# Charge-transfer resistance and double-layer capacitance from the ripple in pulse plating

## Model

A model copper cathode carries a suppressor film of fixed coverage and a uniform current density. Its interface is assumed to be a constant charge-transfer resistance $R_{ct}$ in parallel with a constant capacitance $C$, both referred to unit area. Cathodic currents and cathodic overpotentials $\eta$, measured from the rest potential, count as positive. The faradaic current density is $i_F=\eta/R_{ct}$, and the time constant is $\tau=R_{ct}C$.

The applied current density $i$ equals $i_p$ for a time $t_{on}$ and zero for a time $t_{off}$, with period $T=t_{on}+t_{off}$. The results hold for this linear circuit in its periodic state.

## Result

The faradaic current peaks at the end of each pulse and is lowest at the end of each pause:

$$i_{\max}=f\,i_p,\qquad f=\frac{1-e^{-t_{on}/\tau}}{1-e^{-T/\tau}},\qquad i_{\min}=i_{\max}\,e^{-t_{off}/\tau}.\tag{1}$$

Let $\eta_1$ be the overpotential just after a pulse ends and $\eta_2$ that just before the next begins. Any pair $\eta_1>\eta_2>0$ fixes the parameters uniquely. With $L=\ln(\eta_1/\eta_2)$,

$$\tau=\frac{t_{off}}{L},\qquad R_{ct}=\frac{\eta_1}{f\,i_p},\qquad C=\frac{\tau}{R_{ct}}.\tag{2}$$

The pulse times are taken as free of error. To first order, relative errors $\epsilon_1$, $\epsilon_2$ and $\epsilon_p$ in $\eta_1$, $\eta_2$ and $i_p$ produce

$$\begin{aligned}
\frac{\delta\tau}{\tau}&=\frac{\epsilon_2-\epsilon_1}{L},\\
\frac{\delta R_{ct}}{R_{ct}}&=\Big(1-\frac kL\Big)\epsilon_1+\frac kL\,\epsilon_2-\epsilon_p,\\
\frac{\delta C}{C}&=-\Big(1+\frac{1-k}{L}\Big)\epsilon_1+\frac{1-k}{L}\,\epsilon_2+\epsilon_p,
\end{aligned}\tag{3}$$

where

$$k=h(t_{on}/\tau)-h(T/\tau),\qquad h(x)=\frac{x}{e^x-1}.$$

## Problem and answer

The following data were made for this exercise. Pulses of $i_p$ = 0.5 mA/cm², with $t_{on}$ = 0.4 ms and $t_{off}$ = 0.6 ms, give $\eta_1$ = 6.62 mV and $\eta_2$ = 2.41 mV. Each reading has a standard uncertainty $\sigma$ = 0.05 mV, and the amplitude has one of 1 %. The three errors are independent. Find $\tau$, $R_{ct}$ and $C$ with their uncertainties.

The readings give $L$ = 1.01, and hence $f$ = 0.602 and $k$ = 0.317. Equations (2) and (3) yield the parameters of the model electrode:

| Parameter | Value | Coefficient of $\epsilon_1$ | Coefficient of $\epsilon_2$ | Coefficient of $\epsilon_p$ | Relative uncertainty |
|---|---|---|---|---|---|
| $\tau$ | 0.594 ms | −0.990 | 0.990 | 0 | 2.2 % |
| $R_{ct}$ | 22.0 Ω cm² | 0.686 | 0.314 | −1 | 1.3 % |
| $C$ | 27.0 µF/cm² | −1.68 | 0.676 | 1 | 2.1 % |

The faradaic current swings between 0.110 and 0.301 mA/cm². Since the peak stays below $i_p$, the plain quotient $\eta_1/i_p$ = 13.2 Ω cm² underestimates $R_{ct}$ by the factor $f$.

The plot below shows the applied and faradaic current densities over one period of the periodic state, for $i_p$ = 0.5 mA/cm², $t_{on}$ = 0.4 ms, $t_{off}$ = 0.6 ms and $\tau$ = 0.594 ms. During the pulse $i_F$ rises toward $i_p$ but reaches only $i_{\max}=fi_p$, and during the pause it decays to $i_{\min}$ as the double layer discharges. The readings $\eta_1$ and $\eta_2$ are taken at these two extremes.

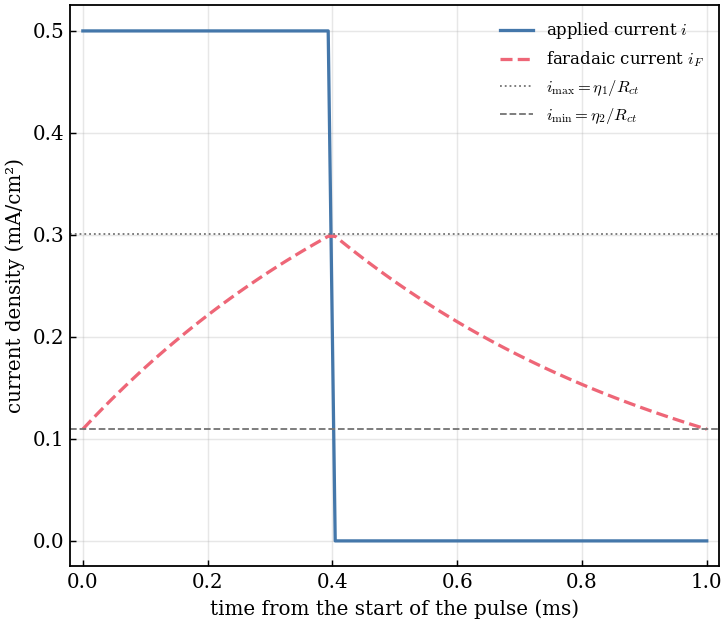

## Proof

**Periodic state.** The applied current divides as $i=i_F+C\,d\eta/dt$, so

$$\tau\frac{di_F}{dt}+i_F=i.\tag{4}$$

For finite $i$, both $i_F$ and $\eta$ are continuous at the switching instants. With $t$ counted from the start of each interval, the solutions are

$$i_F=i_p+(i_{\min}-i_p)e^{-t/\tau}\quad\text{(pulse)},\qquad i_F=i_{\max}e^{-t/\tau}\quad\text{(pause)}.$$

The end of the pause gives $i_{\min}=i_{\max}e^{-t_{off}/\tau}$. Inserting this at the end of the pulse gives

$$i_{\max}=i_p\big(1-e^{-t_{on}/\tau}\big)+i_{\max}e^{-T/\tau},$$

which is (1). Because $0<f<1$, the current rises throughout the pulse and falls throughout the pause. The difference between any two solutions of (4) shrinks by $e^{-T/\tau}$ per period, so every initial state tends to this one.

**Inversion.** Both readings are taken at zero applied current, so a series resistance of the electrolyte adds no voltage to them. Thus $\eta_1=R_{ct}i_{\max}$ and $\eta_2=R_{ct}i_{\min}$. Their ratio is $e^{t_{off}/\tau}$, which fixes $\tau$ and with it $f$. The value of $\eta_1$ then fixes $R_{ct}$, and (2) follows.

**Errors.** From $\delta L=\epsilon_1-\epsilon_2$ and $\delta\tau/\tau=-\delta L/L$ comes the first line of (3). For a fixed time $t$,

$$\frac{d\ln(1-e^{-t/\tau})}{d\ln\tau}=-h(t/\tau),$$

so $d\ln f/d\ln\tau=-k$. The logarithmic differential of $R_{ct}$ in (2) is therefore $\epsilon_1-\epsilon_p+k\,\delta\tau/\tau$, which is the second line. Subtracting the second line from the first gives the third.

Independent errors add in quadrature. Each relative uncertainty in the table is the root sum of squares of the coefficients multiplied by the relative uncertainties of the data: $\sigma/\eta_1$ = 0.76 %, $\sigma/\eta_2$ = 2.1 % and 1 %.

## Consequences

**Shared errors.** A common gain error, $\epsilon_1=\epsilon_2=\epsilon$, leaves $\tau$ unchanged and shifts $R_{ct}$ and $C$ by the fractions $\epsilon$ and $-\epsilon$. An error in the rest potential adds the same offset $\Delta$ to both readings, so that $\epsilon_j=\Delta/\eta_j$. For $\Delta=\sigma$, equation (3) raises $\tau$ by 1.3 %, $R_{ct}$ by 1.2 % and $C$ by 0.14 %.

**Choice of pause.** Since $\eta_2=\eta_1e^{-L}$, the standard uncertainty of $\tau$ obeys

$$\frac{\sigma_\tau}{\tau}=\frac{\sigma}{\eta_1}\,\frac{\sqrt{1+e^{2L}}}{L}.$$

Let $\sigma$ and $t_{on}$ be fixed, and let $i_p=\eta_1/(fR_{ct})$ be adjusted with the pause to hold $\eta_1$ fixed. Then $\sigma_\tau/\tau$ diverges for both $L\to0$ and $L\to\infty$. Its derivative vanishes where $(L-1)e^{2L}=1$, so at fixed $\eta_1$ the uncertainty of $\tau$ is least for a pause of 1.11 times $\tau$, here 0.66 ms.

**Charge passed in the pause.** Integrating (4) over a period shows that the faradaic charge per period is $i_pt_{on}$. During the pause the discharging double layer supplies $\tau(i_{\max}-i_{\min})=C(\eta_1-\eta_2)$ of it. For these data the share is 57 %, so more than half of the faradaic charge passes while the applied current is off.